# Composing power-law ageing over changing stress

The permanent component of bias-temperature instability (BTI) in a pMOS transistor is followed here through a sequence of supply voltages. Each voltage is described by its own constant-stress power law. The derivation turns these separate laws into one formula for the shift after the whole sequence, and then into a lifetime.

## Quantities and premises

Let $D(t)\ge 0$ be the magnitude of the permanent part of the threshold-voltage shift. The recoverable part is not included in $D$. The stress is piecewise constant: phase $i$ has stress level $i$ and duration $t_i>0$, with $i=1,\dots,n$. A stress level means a fixed gate voltage and a fixed temperature.

Four premises are used.

1. **Power law at constant stress.** A fresh device, with $D=0$ at $t=0$, that is held at stress $i$ follows
$$D(t)=A_i\,t^{p},\qquad A_i>0,\quad p>0 .$$
2. **Common exponent.** The number $p$ is the same for all stress levels in the sequence. The stress enters through the prefactor $A_i$.
3. **State-dependent rate.** For $D>0$, the rate $dD/dt$ is a function of the present shift and the present stress. It does not depend on the path by which the shift was reached.
4. **Continuity.** Switching the stress does not make $D$ jump.

With $D$ in volts and $t$ in seconds, $A_i$ has the unit $\mathrm{V\,s^{-p}}$. Hence $A_i^{1/p}$ has the unit $\mathrm{V^{1/p}\,s^{-1}}$, and the products $A_i^{1/p}t_i$ for different phases share one unit and can be added.

The result to be derived is

$$\boxed{D_n=\Big[\sum_{i=1}^{n}A_i^{1/p}\,t_i\Big]^{p}}$$

where $D_n$ is the shift at the end of phase $n$ of a device that was fresh at the start of phase 1.

## Step one: from the curve to the rate

Premise 1 gives the shift as a function of time. Premise 3 speaks of a rate as a function of shift. The first task is therefore to eliminate time.

On the constant-stress curve of level $i$, differentiation gives

$$\frac{dD}{dt}=p\,A_i\,t^{p-1}.$$

The curve rises strictly from zero without bound, so each $D>0$ occurs on it at one time,

$$t=\left(\frac{D}{A_i}\right)^{1/p}.$$

Inserting this time into the derivative gives

$$\frac{dD}{dt}=p\,A_i\left(\frac{D}{A_i}\right)^{(p-1)/p}
=p\,A_i^{\,1-(1-1/p)}\,D^{\,1-1/p}.$$

The exponent of $A_i$ is $1/p$, so

$$\frac{dD}{dt}=f_i(D)=p\,A_i^{1/p}\,D^{\,1-1/p},\qquad D>0. \tag{1}$$

So far, (1) has been obtained on the curve of a device that was stressed at level $i$ from the start. Premise 3 extends it: a device that reached the same $D$ under other stresses has the same rate once level $i$ is applied. Since the curve passes through every positive $D$, equation (1) fixes the rate for every positive shift.

For $0<p<1$ the exponent $1-1/p$ is negative. The rate at fixed stress then falls as $D$ grows, and it diverges as $D\to0$. The start from a fresh device is therefore taken from premise 1 and not from (1).

## Step two: a variable that grows linearly

Equation (1) contains the stress and the shift as separate factors. This suggests a new variable in which the shift factor cancels. Define

$$u=D^{1/p}.$$

The chain rule and (1) give, for $D>0$,

$$\frac{du}{dt}=\frac1p\,D^{1/p-1}\,\frac{dD}{dt}
=\frac1p\,D^{1/p-1}\;p\,A_i^{1/p}\,D^{1-1/p}=A_i^{1/p}. \tag{2}$$

The two powers of $D$ have exponents that add to zero. During a phase, $u$ therefore grows at a constant pace set by the stress of that phase and independent of the damage already present.

The pace is $A_i^{1/p}$, not $A_i$. If one stress has a prefactor larger by a factor $k$, it advances $u$ faster by the factor $k^{1/p}$. For $k>1$ and $0<p<1$ this factor exceeds $k$.

## Step three: joining the phases

At the end of phase 1, premise 1 gives $D_1=A_1t_1^p$, hence

$$u_1=D_1^{1/p}=A_1^{1/p}\,t_1>0 .$$

At the start of phase 2 the shift is still $D_1$, by premise 4. Since $D_1>0$, equation (2) applies. Its right-hand side is a positive constant during the phase, so $u$ increases and $D$ stays positive. Integration over the duration $t_2$ gives

$$u_2=u_1+A_2^{1/p}\,t_2 .$$

The same argument holds for each later phase:

$$u_i=u_{i-1}+A_i^{1/p}\,t_i,\qquad i=2,\dots,n. \tag{3}$$

Adding these increments to $u_1$ gives

$$u_n=\sum_{i=1}^{n}A_i^{1/p}\,t_i .$$

Finally $D_n=u_n^{\,p}$, which is the boxed result.

**Order of the phases.** A permutation of the phases permutes the terms of a finite sum and leaves its value unchanged. The final shift is therefore independent of the order. This statement concerns the end of the full sequence. At an intermediate time, different orders have accumulated different terms, and their shifts can differ.

## The same result as a change of curve

The recursion (3) can be read on the constant-stress curves themselves. Suppose that a device enters phase $i$ with shift $D_{i-1}$. On the fresh-device curve of stress $i$, this shift belongs to the equivalent age

$$\theta_i=\left(\frac{D_{i-1}}{A_i}\right)^{1/p}. \tag{4}$$

By premise 3, the device continues from that point of the curve, and after the duration $t_i$ its shift is

$$D_i=A_i\,(\theta_i+t_i)^p .$$

Taking $A_i$ inside the bracket gives

$$D_i=\Big[A_i^{1/p}\theta_i+A_i^{1/p}t_i\Big]^p
=\Big[D_{i-1}^{1/p}+A_i^{1/p}t_i\Big]^p,$$

which is (3) written in terms of $D$. The clock is thus reset to $\theta_i$ at each switch. Neither the elapsed calendar time nor zero takes its place in general.

## Why separate shifts must not be added

A tempting alternative is to compute the shift that each phase would cause in a fresh device and add the results. For $0<p<1$ and at least two phases, this sum is too large. To prove it, set

$$x_i=A_i^{1/p}t_i>0,\qquad S=\sum_{i=1}^{n}x_i .$$

Each fraction $x_i/S$ lies strictly between 0 and 1. Raising such a number to a power $p$ between 0 and 1 increases it, so

$$\sum_i\left(\frac{x_i}{S}\right)^p>\sum_i\frac{x_i}{S}=1 .$$

Multiplication by $S^p$ gives

$$\sum_i A_i t_i^p=\sum_i x_i^p>S^p=D_n . \tag{5}$$

The reason is visible in (1): for $0<p<1$ an aged device degrades more slowly than a fresh one at the same stress. Adding fresh-device shifts restarts the fast initial part of the curve in every phase.

## What the common exponent does

Premise 2 is needed for the order independence. To see this, retain the other premises but give two stresses different exponents $p_1\ne p_2$. The elimination of time in step one still works for each stress separately:

$$f_i(D)=p_i A_i^{1/p_i}D^{1-1/p_i},\qquad
f_i'(D)=\left(1-\frac1{p_i}\right)\frac{f_i(D)}{D}.$$

Start from a shift $D>0$ and apply the two stresses for short durations $\delta_1$ and $\delta_2$. Let $D_{12}$ be the final shift when stress 1 comes first, and $D_{21}$ the final shift when stress 2 comes first.

If either duration is zero, the two orders coincide. The difference $D_{12}-D_{21}$ therefore has no terms in $\delta_1$ alone or in $\delta_2$ alone, and its leading term is proportional to $\delta_1\delta_2$.

For stress 1 first, the second phase starts at $D+f_1\delta_1$ to first order. Its initial rate is $f_2+f_2'f_1\delta_1$, which contributes the mixed term $f_1f_2'\,\delta_1\delta_2$. Exchanging the labels gives $f_2f_1'\,\delta_1\delta_2$ for the other order. Thus

$$D_{12}-D_{21}=\big(f_1f_2'-f_2f_1'\big)\delta_1\delta_2+\dots
=\frac{f_1f_2}{D}\left(\frac1{p_1}-\frac1{p_2}\right)\delta_1\delta_2+\dots \tag{6}$$

where the dots stand for terms of third and higher order in the durations. The displayed term is nonzero when the exponents differ. For sufficiently short durations, the larger final shift results when the stress with the smaller exponent comes first. A single exponent for all stresses removes this term, and the boxed result shows that the full difference then vanishes.

## From shift to lifetime

Let failure be defined by $D=D_c$. At constant stress $i$, a fresh device reaches this limit after

$$\tau_i=\left(\frac{D_c}{A_i}\right)^{1/p},\qquad\text{so that}\qquad A_i^{1/p}=\frac{D_c^{1/p}}{\tau_i}.$$

Inserting this into the boxed result gives

$$\left(\frac{D_n}{D_c}\right)^{1/p}=\sum_{i=1}^{n}\frac{t_i}{\tau_i}. \tag{7}$$

The limit is reached when the consumed fractions of life $t_i/\tau_i$ add up to 1. The fractions of life add linearly, although for $0<p<1$ and at least two phases the fresh-device shifts do not, by (5).

Now let stress $i$ occupy a fixed fraction $w_i$ of the total operating time $T$, with $\sum_i w_i=1$. Then $t_i=w_iT$. Setting the sum in (7) equal to 1 gives

$$T=\left[\sum_{i=1}^{n}\frac{w_i}{\tau_i}\right]^{-1}. \tag{8}$$

Because $D$ rises throughout the sequence, the limit has not been reached at any time before $T$.

## Numerical illustration: a SiON pMOS model at three supply voltages

Consider a model pMOS transistor with a silicon oxynitride (SiON) gate dielectric at one fixed temperature. It is held in the conducting state, with its source at the supply voltage and its gate at ground. The magnitude of the gate-source voltage then equals the supply voltage $V_i$. The operating profile consists of

- 6 × 10⁷ s at $V_1$ = 0.9 V,
- 3 × 10⁷ s at $V_2$ = 1.0 V,
- 10⁷ s at $V_3$ = 1.1 V.

**Model parameters.** The prefactor is assumed to follow a power law in voltage,

$$A_i=A_2\left(\frac{V_i}{V_2}\right)^{g},$$

with the assumed voltage exponent $g$ = 3 and the assumed time exponent $p$ = 0.2. The scale is fixed by an assumed permanent shift $D_r$ = 10 mV of a fresh device after $t_r$ = 10⁷ s at $V_2$. Hence $A_2=D_r/t_r^{\,p}$. All results below belong to this model.

**Equivalent time.** Inserting the prefactors into the boxed result gives

$$D_3=D_r\left(\frac{t_{eq}}{t_r}\right)^p,\qquad
t_{eq}=\sum_{i=1}^{3}r_i\,t_i,\qquad
r_i=\left(\frac{V_i}{V_2}\right)^{g/p}.$$

Here $t_{eq}$ is the time at $V_2$ that produces the same final shift as the full profile. The voltage exponent of the pace is $g/p$ = 15. The weights are $r_1$ = 0.206, $r_2=1$ and $r_3$ = 4.18, so that

$t_{eq}$ = 8.41 × 10⁷ s.

The highest voltage occupies 10 % of the operating time and supplies 49.7 % of $t_{eq}$.

**Final shift.** The formula gives $D_3$ = 15.3 mV. The running shifts for rising and falling voltage are as follows.

| Shift after | Rising voltage (mV) | Falling voltage (mV) |
|---|---:|---:|
| first phase | 10.4 | 13.3 |
| second phase | 13.3 | 14.8 |
| third phase | 15.3 | 15.3 |

The intermediate shifts differ, while the final shifts agree. Adding the three fresh-device shifts instead would give 36.2 mV, which exceeds $D_3$ as (5) requires.

The elapsed time $t$ runs from 2 × 10⁶ s to the end of the profile in a plot of the shift $D$ for both orders, with the three voltages and their durations, $g$ = 3 and $p$ = 0.2 held fixed. The curve for falling voltage lies above the one for rising voltage until the two meet at the end. Each switch to a higher voltage steepens the curve, and each switch to a lower voltage flattens it.

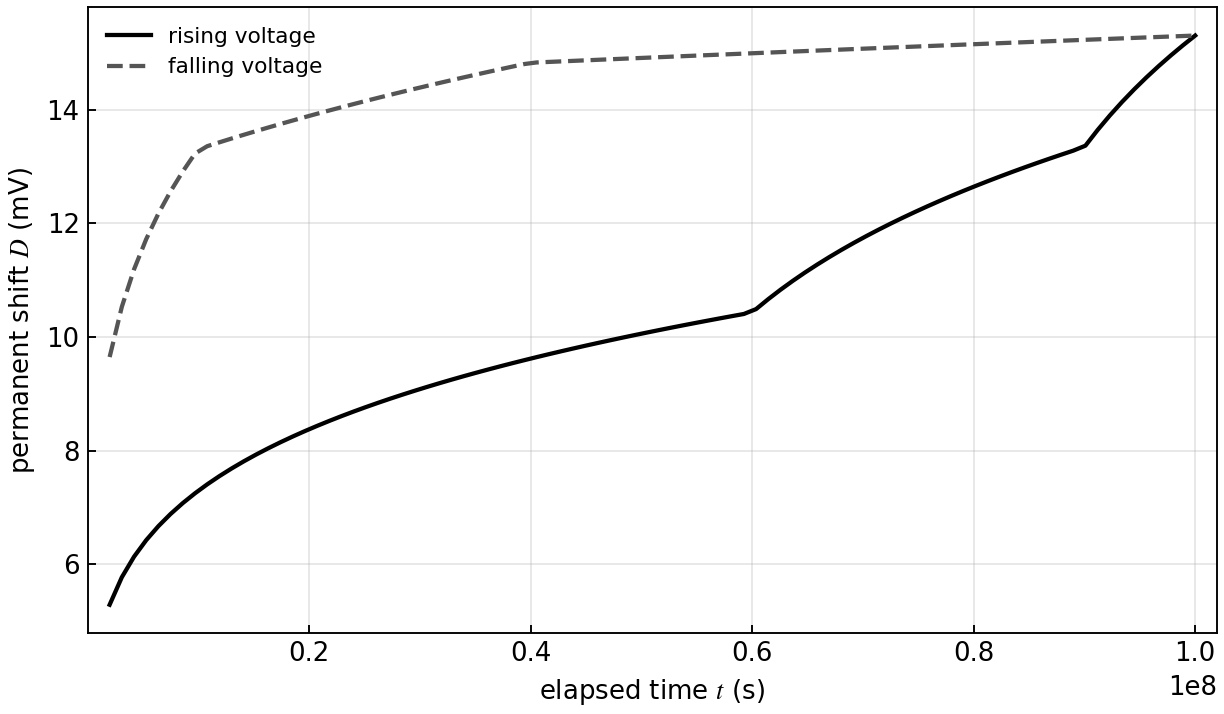

**Lifetime.** Let the permitted permanent shift be $D_c$ = 20 mV. The constant-voltage lifetimes are

$$\tau_i=\frac{t_r}{r_i}\left(\frac{D_c}{D_r}\right)^{1/p},$$

which gives $\tau_1$ = 1.55 × 10⁹ s, $\tau_2$ = 3.20 × 10⁸ s and $\tau_3$ = 7.66 × 10⁷ s. By (7), the profile consumes the fraction 0.263 of the life. If the three voltages keep their shares of the operating time, (8) gives the projected lifetime

$T$ = 3.80 × 10⁸ s.